# Screening length for a halved gap

A tunnel FET's source junction has bands that relax exponentially over a length $\lambda$. The map gives its transmission $T$ in one-dimensional, two-band WKB with equal electron and hole masses. Here $w$ is the energy above the channel conduction edge, $E_g$ the gap, $m$ the band-edge mass in free-electron masses and $C=\hbar^2/2m_0=0.0381$ eV nm².

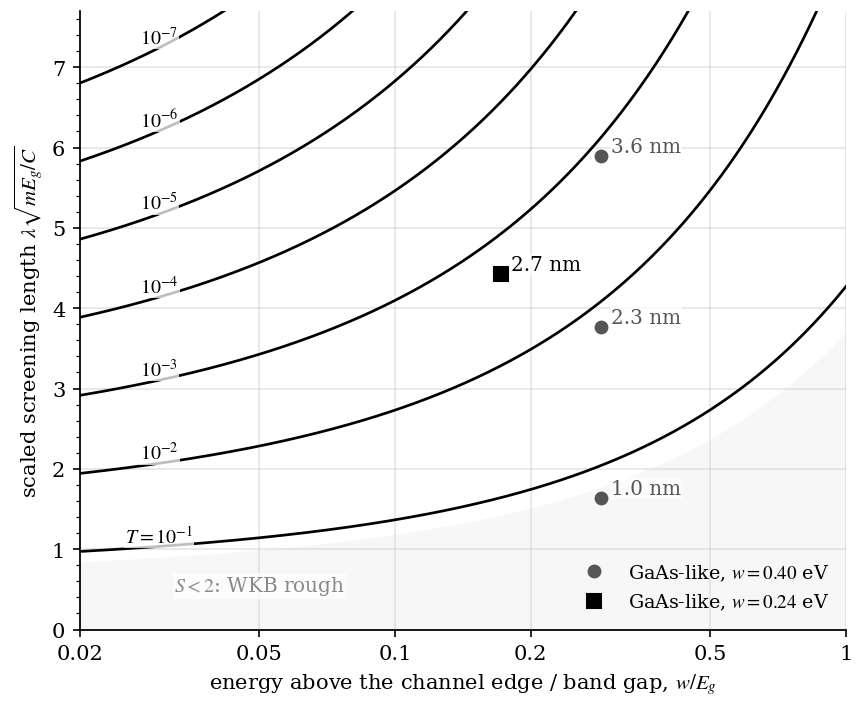

**Problem.** A GaAs-like channel has $E_g=1.4$ eV, $m=0.073$. A hypothetical one has both halved. What $\lambda$ gives each $T=10^{-2}$ at $w=0.14$ eV?

## Solution

The scale factors $\sqrt{mE_g/C}$ are 1.638 and 0.819 nm⁻¹.

- **GaAs-like:** at $w/E_g=0.1$ the $10^{-2}$ contour lies near 2.7, so $\lambda\approx1.65$ nm.
- **Halved:** follow the same contour to $w/E_g=0.2$. Dividing its height by 0.819 nm⁻¹ gives $\lambda\approx4.3$ nm.

The allowance grows 2.6-fold. The scale factor supplies 2; the contour's climb supplies the other 1.3, because the path through the gap, $\lambda\ln(1+E_g/w)$, shortens relative to $\lambda$.

## Use it again

The halved junction is made with twice that $\lambda$. Double the height at $w/E_g=0.2$: which contour do you meet, and what has happened to $T$?

Time and hardware: the run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
